# Solution key: tilted grain boundaries in the Mayadas–Shatzkes resistivity

## Problem

An evaporated aluminium film contains parallel, planar grain boundaries. Their mean spacing, measured along their common unit normal $\mathbf n$, is $D=$ 100 nm, and their reflection coefficient is $R=$ 0.15. For boundaries normal to the current, the Mayadas–Shatzkes result is

$$\frac{\rho_0}{\rho_g}=s(a)=1-\frac{3a}{2}+3a^2-3a^3\ln\!\left(1+\frac1a\right),\qquad a=\frac{l}{D}\,\frac{R}{1-R}.$$

Here $\rho_0$ is the resistivity without boundaries and $l$ is the bulk mean free path. The assumption to be examined is that $\mathbf n$ is parallel to the current. Let $\mathbf n$ instead lie in the film plane at an angle $\beta$ to the current.

**Model.** The carriers are degenerate free electrons with a spherical Fermi surface, Fermi speed $v$ and one bulk relaxation time $\tau$, so $l=v\tau$. The film is a model film with an assumed mean free path of 20 nm and an assumed tilt $\beta=$ 15°. A second model film differs from it by an assumed mean free path of 400 nm. The boundaries are weak barriers at random positions, and reflections at different boundaries add as independent events. The top and bottom surfaces of the film reflect specularly. Layers at the side edges of the strip are left out.

**Convention for $R$.** The formula for $a$ defines $R$. Part 1 relates this $R$ to the reflection probability of a single barrier.

**Tasks**

1. Find the scattering rate due to the boundaries. (4 points)
2. Solve the Boltzmann equation for a field of any direction in the film plane. (4 points)
3. Recover $s(a)$ and identify the step that uses the assumption. (3 points)
4. Find the first correction for a long strip with insulating sides. (4 points)
5. Repeat this for a short, wide strip between equipotential contacts. (2 points)
6. Evaluate the corrections for both model films. (3 points)
7. Find the correction when the spacing along the current is held fixed. (3 points)
8. Find the tilt that changes the long-strip resistivity by a fraction 0.01. (2 points)

## Solution

### 1. Scattering rate of the boundaries

Represent a boundary by the potential $S\,\delta(x_n)$, where $x_n$ is the coordinate along $\mathbf n$. The component of the wavevector parallel to the boundary is conserved. For a normal component $k_n>0$, let $A$ and $B$ be the reflected and transmitted amplitudes, and set $\kappa=mS/\hbar^2$. Continuity of the wavefunction and the jump of its slope give

$$1+A=B,\qquad ik_n(B-1+A)=2\kappa B.$$

Solving for $A$ gives the reflection probability

$$|A|^2=\frac{\kappa^2}{k_n^2+\kappa^2}.$$

To lowest order in the barrier strength this is $\kappa^2/k_n^2=r/\mu^2$. Here $\mu=v_n/v$ is the cosine of the angle between the velocity and $\mathbf n$, and $r=\kappa^2/k_F^2$ is the lowest-order reflection probability at normal incidence. The model uses this form at all angles.

An electron meets boundaries at the rate $v|\mu|/D$. The rate of reflections is therefore

$$W=\frac{v|\mu|}{D}\,\frac{r}{\mu^2}=\frac{vr}{D|\mu|}.$$

Define $a$ by $2W\tau=a/|\mu|$. This gives $a=2lr/D$. Comparison with the stated convention yields

$$\frac{R}{1-R}=2r.$$

The given $R$ thus corresponds to $r=$ 0.0882. The factor 2 arises because a reflection reverses the normal velocity instead of bringing it to zero.

*Points: 2 for the reflection probability, 1 for the encounter rate, 1 for the relation to $a$.*

### 2. Boltzmann equation

Let the electron charge be $-e$, and write the distribution as

$$f=f_0+\left(-\frac{\partial f_0}{\partial\varepsilon}\right)\varphi(\mathbf v).$$

Let $\tilde{\mathbf v}$ be the velocity after reflection, with $v_n$ reversed and the tangential components unchanged. In the steady, uniform state, to first order in the field,

$$\frac{\varphi(\mathbf v)}{\tau}+W\left[\varphi(\mathbf v)-\varphi(\tilde{\mathbf v})\right]=-e\,\mathbf E\cdot\mathbf v .$$

Let $\mathbf t$ be the in-plane unit vector perpendicular to $\mathbf n$. The driving term then splits into two parts:

$$\mathbf E\cdot\mathbf v=E_nv_n+E_tv_t .$$

The first part is odd under reflection and the second is even. In the odd part, $\varphi(\tilde{\mathbf v})=-\varphi(\mathbf v)$, so the total relaxation rate is $1/\tau+2W$. In the even part, $\varphi(\tilde{\mathbf v})=\varphi(\mathbf v)$, so the boundary term cancels. Hence

$$\varphi=-e\tau\left[\frac{|\mu|}{|\mu|+a}\,E_nv_n+E_tv_t\right].$$

This function does not depend on the sign of the velocity component normal to the film. It therefore satisfies the condition of specular reflection at the top and bottom surfaces.

*Points: 1 for the equation, 1 for the split, 2 for the two relaxation rates.*

### 3. The result and the place of the assumption

The current density is the sum of $-e\mathbf v$ over the occupied states. Products $v_nv_t$ average to zero over the Fermi sphere, because $v_t$ takes both signs with equal weight at fixed $\mu$. With $\sigma_0=1/\rho_0$, the components are

$$J_n=\sigma_0\,s(a)\,E_n,\qquad J_t=\sigma_0E_t,$$

$$s(a)=3\int_0^1\frac{\mu^3}{\mu+a}\,d\mu .$$

Polynomial division gives

$$\frac{\mu^3}{\mu+a}=\mu^2-a\mu+a^2-\frac{a^3}{\mu+a},$$

and integration reproduces the stated formula. Define

$$u(a)=\frac{1}{s(a)}.$$

Expansion gives $u\to1+3a/2$ for $a\ll1$ and $u\to4a/3$ for $a\gg1$. For every $a>0$ the integrand is smaller than $\mu^2$ inside the interval. It follows that $0<s<1$ and $u>1$.

**The assumption enters when the tangential drive is set to zero.** If the current is parallel to $\mathbf n$, then $J_t=0$. The relation $J_t=\sigma_0E_t$ gives $E_t=0$, and the whole drive is odd under reflection. The measured resistivity is then $u\rho_0$. With a tilt, part of the current runs along the boundaries, and that part meets the resistivity $\rho_0$.

*Points: 1 for the integral, 1 for its value, 1 for identifying $E_t=0$.*

### 4. First correction for a long strip

Let $x$ point along the strip and $y$ across it in the film plane, so that

$$\mathbf n=(\cos\beta,\sin\beta),\qquad \mathbf t=(-\sin\beta,\cos\beta).$$

The resistivity tensor in the film plane is

$$\boldsymbol\rho=\rho_0\left[\mathbf 1+(u-1)\,\mathbf n\mathbf n^{T}\right].$$

In a long strip with insulating sides the transverse current vanishes, so $\mathbf J=(J,0)$. The longitudinal resistivity $\rho_L=E_x/J$ is

$$\frac{\rho_L}{\rho_0}=1+(u-1)\cos^2\beta .$$

Since $\cos^2\beta=1-\beta^2+\dots$, the first correction is

$$\boxed{\;\frac{\rho_L-\rho_g}{\rho_0}=-(u-1)\,\beta^2+\dots\;}$$

where $\rho_g=u\rho_0$ is the resistivity without tilt. The correction is negative because $u>1$. Relative to the contribution of the boundaries, $\rho_g-\rho_0$, its magnitude is $\beta^2$, whatever the value of $a$. Relative to $\rho_g$, its magnitude is $(1-s)\beta^2$.

The vanishing transverse current requires a transverse field:

$$\frac{E_y}{E_x}=\frac{(u-1)\sin\beta\cos\beta}{1+(u-1)\cos^2\beta}=(1-s)\beta+\dots$$

This field is of first order in the tilt, whereas the change of resistivity is of second order. Reversing the sign of $\beta$ reverses $E_y$ and leaves $\rho_L$ unchanged.

*Points: 1 for the tensor, 1 for the condition $J_y=0$, 2 for the correction with its sign.*

**Marking note.** An answer may account for the tilt by replacing $D$ with the longer distance $D/\cos\beta$ along the current, and nothing else. This changes $a$ to $a\cos\beta$. For $a\ll1$ the resulting correction is $-(3a/4)\beta^2$, which is half of the correct $-(3a/2)\beta^2$. The replacement omits the tangential current. Such an answer earns 1 of the 4 points.

### 5. First correction for a short, wide strip

Now let the width of the strip be much larger than the distance between its equipotential contacts. Away from the free sides, the contacts impose $E_y=0$, and a transverse current can flow. The conductivity tensor is

$$\boldsymbol\sigma=\sigma_0\left[\mathbf 1-(1-s)\,\mathbf n\mathbf n^{T}\right],$$

and the measured resistivity is $\rho_W=1/\sigma_{xx}$:

$$\frac{\rho_W}{\rho_0}=\frac{1}{s\cos^2\beta+\sin^2\beta}=\frac{u}{1+(u-1)\sin^2\beta}.$$

The first correction is therefore

$$\frac{\rho_W-\rho_g}{\rho_0}=-u(u-1)\,\beta^2+\dots$$

It exceeds the long-strip correction by the factor $u$. The two geometries agree to first order in $a$, because $u-1$ is itself of first order.

*Points: 1 for the condition $E_y=0$, 1 for the correction.*

### 6. Size of the correction

The table uses the formulas of parts 3 to 5 with $\beta=$ 15°. Reductions are given relative to the untilted $\rho_g$ of the same model film. "First order" here means the first nonvanishing correction, proportional to $\beta^2$. "Full" means the formula before expansion in $\beta$.

| Quantity | $l=$ 20 nm | $l=$ 400 nm |
|---|---:|---:|
| $a$ | 0.0353 | 0.706 |
| $\rho_g/\rho_0$ | 1.05 | 1.98 |
| Long strip, reduction, first order (%) | 0.340 | 3.39 |
| Long strip, reduction, full (%) | 0.333 | 3.32 |
| Wide strip, reduction, first order (%) | 0.358 | 6.72 |
| Wide strip, reduction, full (%) | 0.349 | 6.16 |
| Long strip, $E_y/E_x$ (%) | 1.25 | 12.8 |

For the first model film, the first correction lowers the long-strip resistivity by 0.340 %. The same change is 6.85 % of the boundary contribution $\rho_g-\rho_0$. These two percentages answer different questions. The first applies to a prediction of the total resistivity. The second applies to a boundary contribution extracted from that resistivity after $\rho_0$ has been subtracted.

The second model film has the larger $a$, and its total resistivity is more sensitive to tilt. The fraction of its boundary contribution removed at first order is again $\beta^2$.

The reduction of the resistivity relative to $\rho_g$ is plotted against the tilt $\beta$ for the second model film, with $l=$ 400 nm, $D=$ 100 nm and $R=$ 0.15 held fixed. As the tilt grows, the first-order curves rise above the full ones, and the gap is larger for the wide strip than for the long strip.

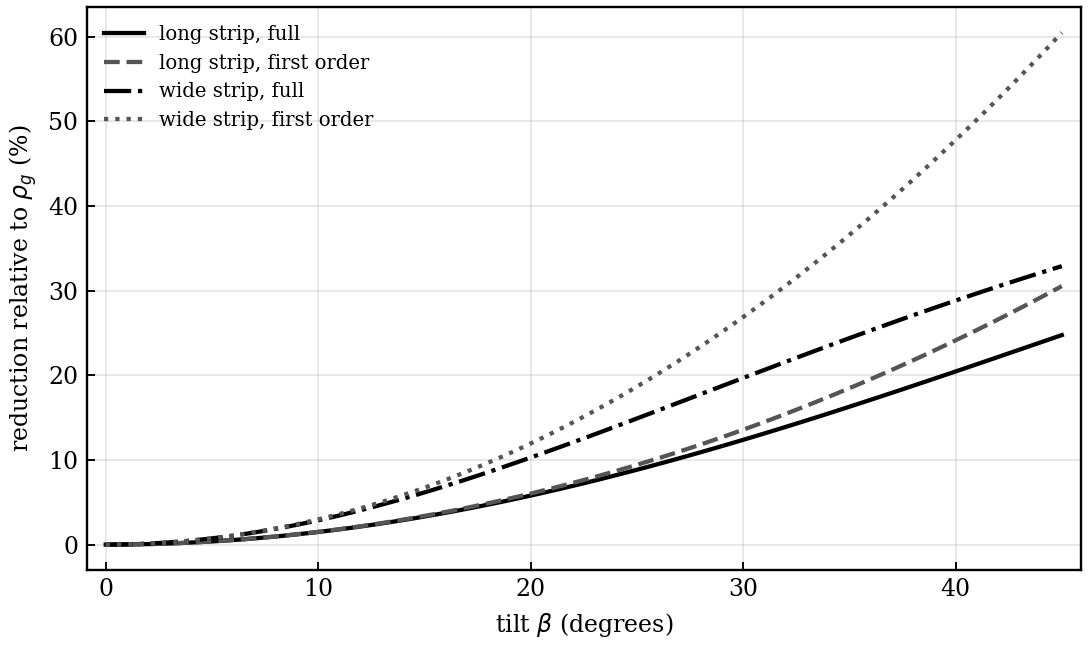

In both model films the transverse field ratio exceeds the relative reduction of the long-strip resistivity.

*Points: 1 for $a$ and $\rho_g/\rho_0$, 1 for the corrections, 1 for naming the reference quantity of each percentage.*

### 7. Spacing held fixed along the current

Suppose that the given spacing is the mean distance $\Lambda$ between boundaries along the current, instead of the distance along $\mathbf n$. The two distances obey $D=\Lambda\cos\beta$. With $a$ now defined at zero tilt by

$$a=\frac{l}{\Lambda}\,\frac{R}{1-R},$$

the parameter that enters $u$ becomes $a/\cos\beta$. The long-strip resistivity is

$$\frac{\rho_L}{\rho_0}=1+\left[u\!\left(\frac{a}{\cos\beta}\right)-1\right]\cos^2\beta .$$

Use $1/\cos\beta=1+\beta^2/2+\dots$ and collect the terms in $\beta^2$:

$$\frac{\rho_L-\rho_g}{\rho_0}=-\left[u-1-\frac{a}{2}\,\frac{du}{da}\right]\beta^2+\dots$$

The derivative follows from $u=1/s$:

$$\frac{du}{da}=-\frac{1}{s^2}\frac{ds}{da},$$

$$\frac{ds}{da}=-\frac32+6a-9a^2\ln\!\left(1+\frac1a\right)+\frac{3a^2}{1+a}.$$

For $a\ll1$ the correction is $-(3a/4)\beta^2$, half of its value at fixed $D$. The closer perpendicular spacing raises the scattering rate and offsets part of the gain from the tangential current.

If the stated 100 nm is read as $\Lambda$, the first model film shows a reduction of 0.172 % relative to $\rho_g$. This compares with 0.340 % when the same length is read as $D$. The definition of the spacing must therefore accompany the tilt correction.

*Points: 1 for $D=\Lambda\cos\beta$, 1 for the expansion, 1 for the number.*

### 8. Tilt allowed by a stated tolerance

For a long strip at fixed $D$, part 4 gives the full relative reduction

$$\frac{\rho_g-\rho_L}{\rho_g}=(1-s)\sin^2\beta .$$

Setting this equal to a tolerance $p<1-s$ gives

$$\beta_p=\arcsin\sqrt{\frac{p}{1-s}} .$$

With $p=$ 0.01, the limiting tilt is 26.7° for the first model film and 8.17° for the second. The assumed tilt of 15° lies below the first limit and above the second. Within this tolerance, the assumption of boundaries normal to the current may be kept for the film with $l=$ 20 nm and must be dropped for the film with $l=$ 400 nm.

*Points: 1 for the formula, 1 for the comparison with the assumed tilt.*